**Lecturer:** Here is the problem. A continuous laser beam is focused on a metal-coated silicon die. Find how hot the surface gets and how the temperature falls off with distance from the beam axis.

**Data**

- Incident power: 200 mW.
- Beam radius $b$ = 10 µm, defined by the intensity profile $\exp(-2r^2/b^2)$.
- Absorptance of the metal film: $A$ = 0.4, an assumed value.
- Thermal resistance of the metal–silicon interface: $R_i$ = 0.01 mm² K/W, also assumed.
- Thermal conductivity of silicon: $k$ = 130 W/(m K), a compiled value (Ioffe Institute; temperature not stated), taken as constant.
- Die thickness: $d$ = 500 µm, with the back face held at a fixed temperature.

**Find**

- (a) the peak absorbed flux;
- (b) the peak temperature rise of the silicon surface and of the metal;
- (c) the radius at which the silicon rise has dropped to half its peak;
- (d) the silicon rise at $r$ = 50 µm, compared with that of a point source;
- (e) a bound on the error made by treating the die as infinitely thick.

**Premises.** The state is steady. The light is absorbed in the film, the film carries no heat sideways, and all absorbed heat enters the silicon. The die extends sideways without limit. For (a) to (d) it is also infinitely deep. $T$ denotes the temperature rise of the silicon surface: above the distant silicon in the deep model, above the back face in (e).

**Student:** Before any heat flow, I'd like to settle the radius. Your beam has a 2 in the exponent. Is $b$ the width that goes into the flux?

**Lecturer:** Not directly. Write the absorbed flux as

$$q(r)=q_0\,e^{-r^2/w^2}.$$

Matching exponents gives $w=b/\sqrt2$ = 7.07 µm. The absorbed power fixes $q_0$:

$$P=\int_0^\infty q_0e^{-r^2/w^2}\,2\pi r\,dr=\pi w^2q_0 .$$

With $P$ = 0.4 × 200 mW = 80 mW, the answer to (a) is

$$q_0=\frac{P}{\pi w^2}=509\ \mathrm{W/mm^2}.$$

### Building the temperature from point sources

**Student:** Now we need the temperature. Do we have to solve a partial differential equation with a Gaussian boundary condition?

**Lecturer:** The equation is linear, so we can add up point sources. Let a power $P_1$ enter at one point of the surface. The heat spreads through hemispheres of area $2\pi s^2$, so

$$-k\,\frac{dT}{ds}\,2\pi s^2=P_1\quad\Rightarrow\quad T=\frac{P_1}{2\pi k s}.$$

This field is purely radial, so no heat crosses the surface away from the source, as the premises require.

**Student:** But that blows up at $s=0$. If I want the temperature inside the spot, some of the sources sit right at my observation point.

**Lecturer:** Put the origin of the polar coordinates at the observation point. The area element is then $s\,ds\,d\varphi$, and its factor $s$ cancels the $1/s$. Measure $\varphi$ from the outward radial direction. A source at $(s,\varphi)$ lies at a squared distance $r^2+s^2+2rs\cos\varphi$ from the beam axis, so

$$T(r)=\frac{q_0}{2\pi k}\int_0^{2\pi}d\varphi\int_0^\infty ds\;e^{-(r^2+s^2+2rs\cos\varphi)/w^2}.$$

**Student:** The inner integral runs over half a line. Doesn't that leave an error function?

**Lecturer:** For one direction it does. Pair each direction $\varphi$ with $\varphi+\pi$. The cosine changes sign, which is the same as letting $s$ run to negative values. So take $\varphi$ from 0 to $\pi$ and $s$ from $-\infty$ to $\infty$. Completing the square gives

$$r^2+s^2+2rs\cos\varphi=(s+r\cos\varphi)^2+r^2\sin^2\varphi,$$

and the integral over $s$ is $\sqrt\pi\,w\,e^{-r^2\sin^2\varphi/w^2}$. Hence

$$T(r)=\frac{\sqrt\pi\,q_0w}{2k}\;\frac1\pi\int_0^\pi e^{-r^2\sin^2\varphi/w^2}\,d\varphi .$$

Now use $\sin^2\varphi=(1-\cos2\varphi)/2$ and the integral form of the modified Bessel function,

$$I_0(x)=\frac1\pi\int_0^\pi e^{x\cos\theta}\,d\theta .$$

With $\theta=2\varphi$ the average runs over a full period instead of half of one, and by symmetry its value is the same. The result is

$$\boxed{T(r)=\frac{\sqrt\pi\,q_0w}{2k}\,e^{-r^2/(2w^2)}\,I_0\!\left(\frac{r^2}{2w^2}\right)}$$

### The peak

**Student:** At $r=0$ the exponential and $I_0$ both equal 1, so the prefactor is the peak. Can I write it in terms of the power?

**Lecturer:** Yes. Insert $q_0=P/(\pi w^2)$:

$$T_0=\frac{\sqrt\pi\,q_0w}{2k}=\frac{P}{2\sqrt\pi\,k\,w}.$$

The product $kw$ is 130 W/(m K) × 7.07 µm = 0.919 mW/K. Therefore

$$T_0=\frac{80\ \mathrm{mW}}{2\sqrt\pi\times 0.919\ \mathrm{mW/K}}=24.6\ \mathrm K .$$

**Student:** That is the silicon. The laser heats the metal, and there is an interface in between. Doesn't its resistance change the silicon temperature too?

**Lecturer:** Not under these premises. The film carries no heat sideways, so the flux absorbed at radius $r$ crosses the interface at the same $r$. The silicon receives $q(r)$ whatever the value of $R_i$. The metal sits higher by the local drop:

$$T_m(r)=T(r)+R_i\,q(r).$$

On the axis the drop is 0.01 mm² K/W × 509 W/mm² = 5.09 K. The metal peak is then 29.6 K above the distant silicon. That completes (b) for this model, with its assumed absorptance and interface resistance.

**Student:** Suppose I halve the beam radius at the same power. The peak flux goes up fourfold. Shouldn't the peak temperature rise do the same?

**Lecturer:** The two parts scale differently. The silicon part $P/(2\sqrt\pi kw)$ doubles. The interface part $R_iP/(\pi w^2)$ goes up fourfold. The metal peak becomes 2 × 24.6 K + 4 × 5.09 K = 69.5 K.

### The width of the hot spot

**Student:** For (c), why can't I read the width off the laser profile? The source is Gaussian.

**Lecturer:** Because each point is also warmed by its neighbours. Let $u=r/w$. The silicon rise is half its peak when

$$e^{-u^2/2}I_0(u^2/2)=\tfrac12 .$$

**Student:** How do you know there is a single solution?

**Lecturer:** Look at the angular integral. Its integrand $e^{-u^2\sin^2\varphi}$ decreases with $u$ for every $\varphi$ strictly between 0 and $\pi$, so the whole profile decreases steadily, from 1 at the centre towards 0. The numerical root is $u$ = 1.32, which gives

$$r_{1/2}=1.32\times 7.07\ \mu\mathrm m=9.36\ \mu\mathrm m .$$

The flux falls to half its peak at $w\sqrt{\ln2}$ = 5.89 µm. The temperature profile is wider than the flux profile by a factor of 1.59.

### Far from the beam

**Student:** Far out, the formula has a decaying exponential in front. Does the temperature also fall like a Gaussian?

**Lecturer:** No, because $I_0$ grows and cancels most of that decay. Use the angular integral again. For $r\gg w$, its integrand is concentrated near $\varphi=0$ and $\varphi=\pi$. There $\sin^2\varphi$ approaches the squared angular distance from that end. The two half-Gaussians add up to $\sqrt\pi\,w/r$, so

$$e^{-r^2/(2w^2)}I_0\!\left(\frac{r^2}{2w^2}\right)\to\frac{w}{\sqrt\pi\,r},\qquad T(r)\to\frac{q_0w^2}{2kr}=\frac{P}{2\pi kr}.$$

The far field falls as $1/r$ and equals that of a point source with the same power.

**Student:** Is 50 µm far enough to use it?

**Lecturer:** Compare the two numbers. Here $kr$ = 6.50 mW/K, and the point source gives

$$\frac{P}{2\pi kr}=\frac{80\ \mathrm{mW}}{2\pi\times 6.50\ \mathrm{mW/K}}=1.959\ \mathrm K .$$

The full profile gives 1.969 K. The point-source value is lower by 0.51 percent. That is (d).

Where does the point-source law take over from the rounded peak? The plot shows the silicon rise $T(r)$ and the point-source value $P/(2\pi kr)$ on logarithmic axes, for $P$ = 80 mW, $w$ = 7.07 µm and $k$ = 130 W/(m K). Towards the axis the beam's curve levels off while the point-source line keeps climbing; beyond $r=w$ the two draw together and become hard to tell apart a few $w$ out.

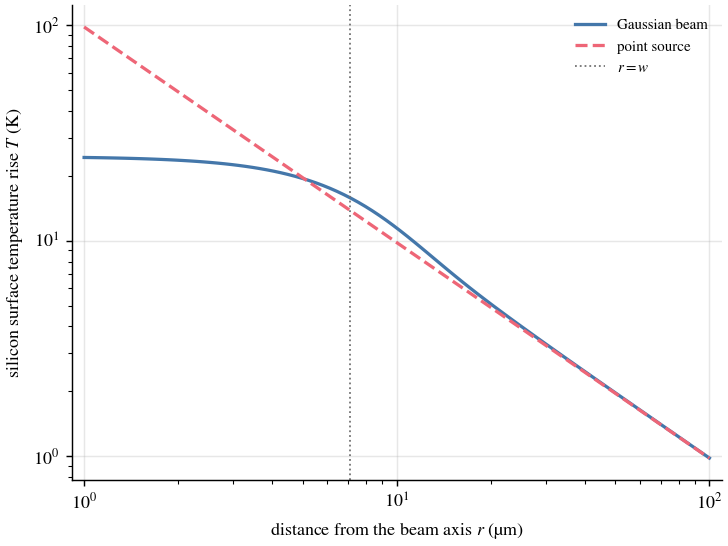

### The back of the die

**Student:** I still object to the infinite depth. The die has a back face at a fixed temperature. With a $1/r$ tail, why should I trust the answer?

**Lecturer:** Let's bound the error. For a point source, mirror the die in its top surface. This gives a slab of thickness $2d$, with both faces at zero rise and a source $2P_1$ in its middle plane. Images at distances $2nd$ above and below that plane, with signs $(-1)^n$, keep both faces at zero. On the top surface,

$$T=\frac{P_1}{2\pi k}\left[\frac1s-2\sum_{n=1}^\infty\frac{(-1)^{n+1}}{\sqrt{s^2+(2nd)^2}}\right].$$

The sum is the correction for the back face.

**Student:** It depends on $s$, and the beam contains sources at many distances.

**Lecturer:** Then find its largest value. Group the terms as $n=1,2$, then $n=3,4$, and so on. With $g_n=1/\sqrt{s^2+(2nd)^2}$, each pair contributes $g_n-g_{n+1}>0$. Its derivative is $-s\,(g_n^3-g_{n+1}^3)\le0$. Every pair is therefore largest at $s=0$, where

$$2\sum_{n=1}^\infty\frac{(-1)^{n+1}}{2nd}=\frac{\ln2}{d}.$$

Adding up all the sources of the beam, the back face lowers the surface temperature at any radius by no more than

$$\Delta T_{\max}=\frac{P\ln2}{2\pi kd}=\frac{80\ \mathrm{mW}\times\ln2}{2\pi\times 65\ \mathrm{mW/K}}=0.136\ \mathrm K .$$

**Student:** So the same bound applies at the centre and in the tail, but the tail is much cooler.

**Lecturer:** Put it in relative terms. The bound is 0.55 percent of the silicon peak, and 6.9 percent of the rise at 50 µm. This answers (e).

**Answers for the model**

| Quantity | Value |
|---|---|
| (a) Peak absorbed flux | 509 W/mm² |
| (b) Peak rise, silicon surface | 24.6 K |
| (b) Peak rise, metal | 29.6 K |
| (c) Half-rise radius, silicon | 9.36 µm |
| (d) Silicon rise at 50 µm | 1.97 K |
| (e) Largest reduction by the back face | 0.136 K |